# Complex index from the Rayleigh sizing error

## Statement

Let a homogeneous, isotropic, nonmagnetic sphere of diameter $d$ have the complex index $m=n+i\kappa$ relative to its medium, with fields varying as $e^{-i\omega t}$. To leading order in $\pi d/\lambda$ and $|m|\pi d/\lambda$, a counter calibrated with polystyrene latex (PSL) reports

$$d_{\rm ind}=s\,d,\qquad s=\left(\frac{|K|}{|K_P|}\right)^{1/3},\qquad K=\frac{m^2-1}{m^2+2}.$$

Here $K_P$ is the value of $K$ for PSL. Both kinds of particle meet the same illumination and collection optics.

If the absorption cross section $C$ at diameter $d_C$ is also known, then for ${\rm Re}\,m^2>1$ and a medium of unit index the data fix $m$:

$$M=|K_P|s^3,\qquad q=\frac{\lambda C}{\pi^2d_C^3},\qquad K=\sqrt{M^2-q^2}+iq,\qquad m=\sqrt{-2+\frac{3}{1-K}},$$

where the last root has a positive real part.

## Data and task

Silicon particles in nitrogen are illuminated at 633 nm. The index of nitrogen is assumed to be unity, and that of PSL is assumed to be real, $m_P=$ 1.59. The following readings are made for the exercise in the dipole limit and rounded.

| True diameter $d_j$ (nm) | Indicated diameter $D_j$ (nm) |
|---|---|
| 10 | 13.5 |
| 15 | 20.1 |
| 20 | 27.0 |

Each $D_j$ has an independent standard uncertainty $u_D=$ 0.1 nm. A separate measurement at $d_C=$ 20 nm gives $C=$ 0.18 nm², with standard uncertainty $u_C=$ 0.01 nm². The true diameters and the wavelength are taken as free of error. Find $n$ and $\kappa$.

## Solution

Least squares through the origin with equal weights gives

$$s=\frac{\sum_j d_jD_j}{\sum_j d_j^2},\qquad u_s=\frac{u_D}{\sqrt{\sum_j d_j^2}}.$$

Thus $s=$ 1.347 with $u_s=$ 0.0037: the counter oversizes these particles by 34.7%. With $|K_P|=$ 0.3375, the inversion gives $M=$ 0.8246 and $q=$ 0.00144, hence

- $n=$ 3.89 with standard uncertainty 0.09;
- $\kappa=$ 0.0181 with standard uncertainty 0.0014.

These values belong to the model particles of the exercise.

## Proof of the sizing law

In the dipole limit the field $E_0$ is uniform across the sphere. With radius $a=d/2$, the potential is $-Br\cos\theta$ inside and $-E_0r\cos\theta+P\cos\theta/r^2$ outside. Continuity of the potential and of the normal displacement requires

$$B=E_0-\frac{P}{a^3},\qquad m^2B=E_0+\frac{2P}{a^3}.$$

Therefore $B=3E_0/(m^2+2)$ and $P=Ka^3E_0$. The scattered field is proportional to $P$, so the collected power is proportional to $|K|^2d^6$, with the same factor for both materials. The reported diameter satisfies

$$|K_P|^2d_{\rm ind}^6=|K|^2d^6,$$

whose positive sixth root is the stated law.

## Proof of the inversion

The mean power absorbed in the volume $V=\pi d^3/6$ is $\tfrac12\omega\varepsilon_0\,{\rm Im}(m^2)|B|^2V$. Division by the incident intensity $\tfrac12c\varepsilon_0|E_0|^2$ gives

$$C=\frac{2\pi}{\lambda}\,\frac{\pi d^3}{6}\,\frac{9\,{\rm Im}\,m^2}{|m^2+2|^2}=\frac{\pi^2d^3}{\lambda}\,{\rm Im}\,K,$$

because $K=1-3/(m^2+2)$. This yields $q={\rm Im}\,K$, while the sizing law yields $M=|K|$.

The sign of ${\rm Re}\,K$ follows from

$$|m^2+2|^2\,{\rm Re}\,K=|m^2|^2+{\rm Re}\,m^2-2,$$

which is positive for ${\rm Re}\,m^2>1$. Solving the definition of $K$ for $m^2$ completes the inversion.

## Error propagation

The fitted $s$ is linear in the $D_j$ with coefficients $d_j/\sum_i d_i^2$. Adding independent variances gives the stated $u_s$.

Put $p=\sqrt{M^2-q^2}$. Differentiating $m^2=-2+3/(1-K)$ gives

$$g=\frac{dm}{dK}=\frac{3}{2}\,\frac{1}{m(1-K)^2}.$$

Since $\delta M/M=3\,\delta s/s$ and $\delta q/q=\delta C/C$, to first order

$$\delta m=G_s\frac{\delta s}{s}+G_C\frac{\delta C}{C},\qquad G_s=\frac{3gM^2}{p},\qquad G_C=gq\left(i-\frac qp\right).$$

The errors of $s$ and $C$ are independent, so

$$u_n^2=\left({\rm Re}\,G_s\frac{u_s}{s}\right)^2+\left({\rm Re}\,G_C\frac{u_C}{C}\right)^2.$$

Replacing real by imaginary parts gives $u_\kappa^2$.

The assumed PSL index enters through $M$. A shift $\delta m_P$ changes $n$ to first order by

$$\delta n=\frac{{\rm Re}\,G_s}{3}\,\frac{6m_P\,\delta m_P}{(m_P^2-1)(m_P^2+2)}.$$

For an assumed shift of 0.01, $\delta n=$ 0.14, which exceeds the uncertainty $u_n$ from the readings.

Changing the PSL index by 0.01 moves $n$ further than changing the fitted $s$ by its standard uncertainty. The curves show $n$ from the full inversion against $s$ for $m_P=$ 1.58, 1.59 and 1.60, with $q$ fixed at 0.00144; the vertical lines mark $s\pm u_s$ from the fit. At the fitted $s$, the gap between neighbouring curves is larger than the rise of the middle curve from there to either line.

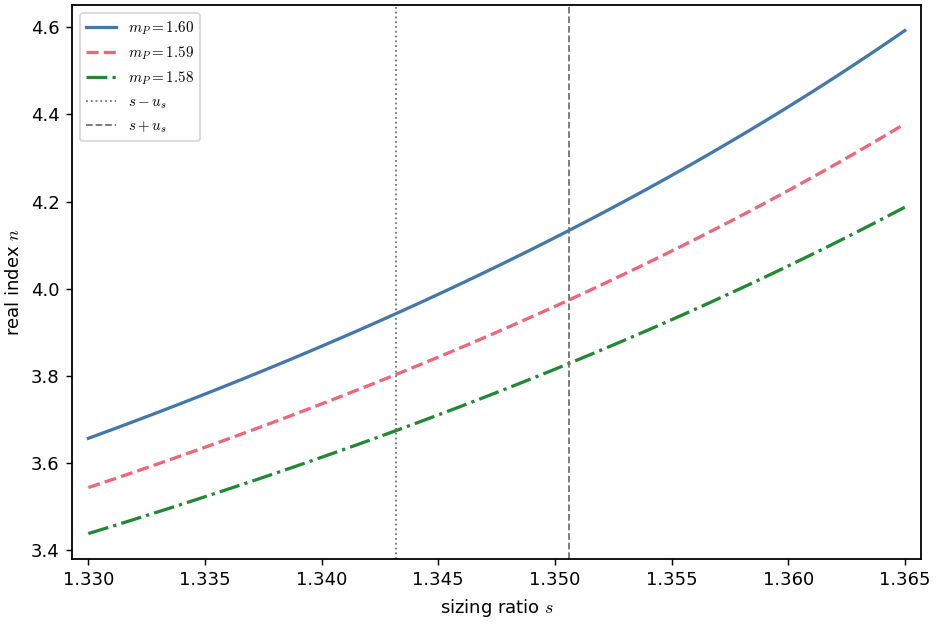

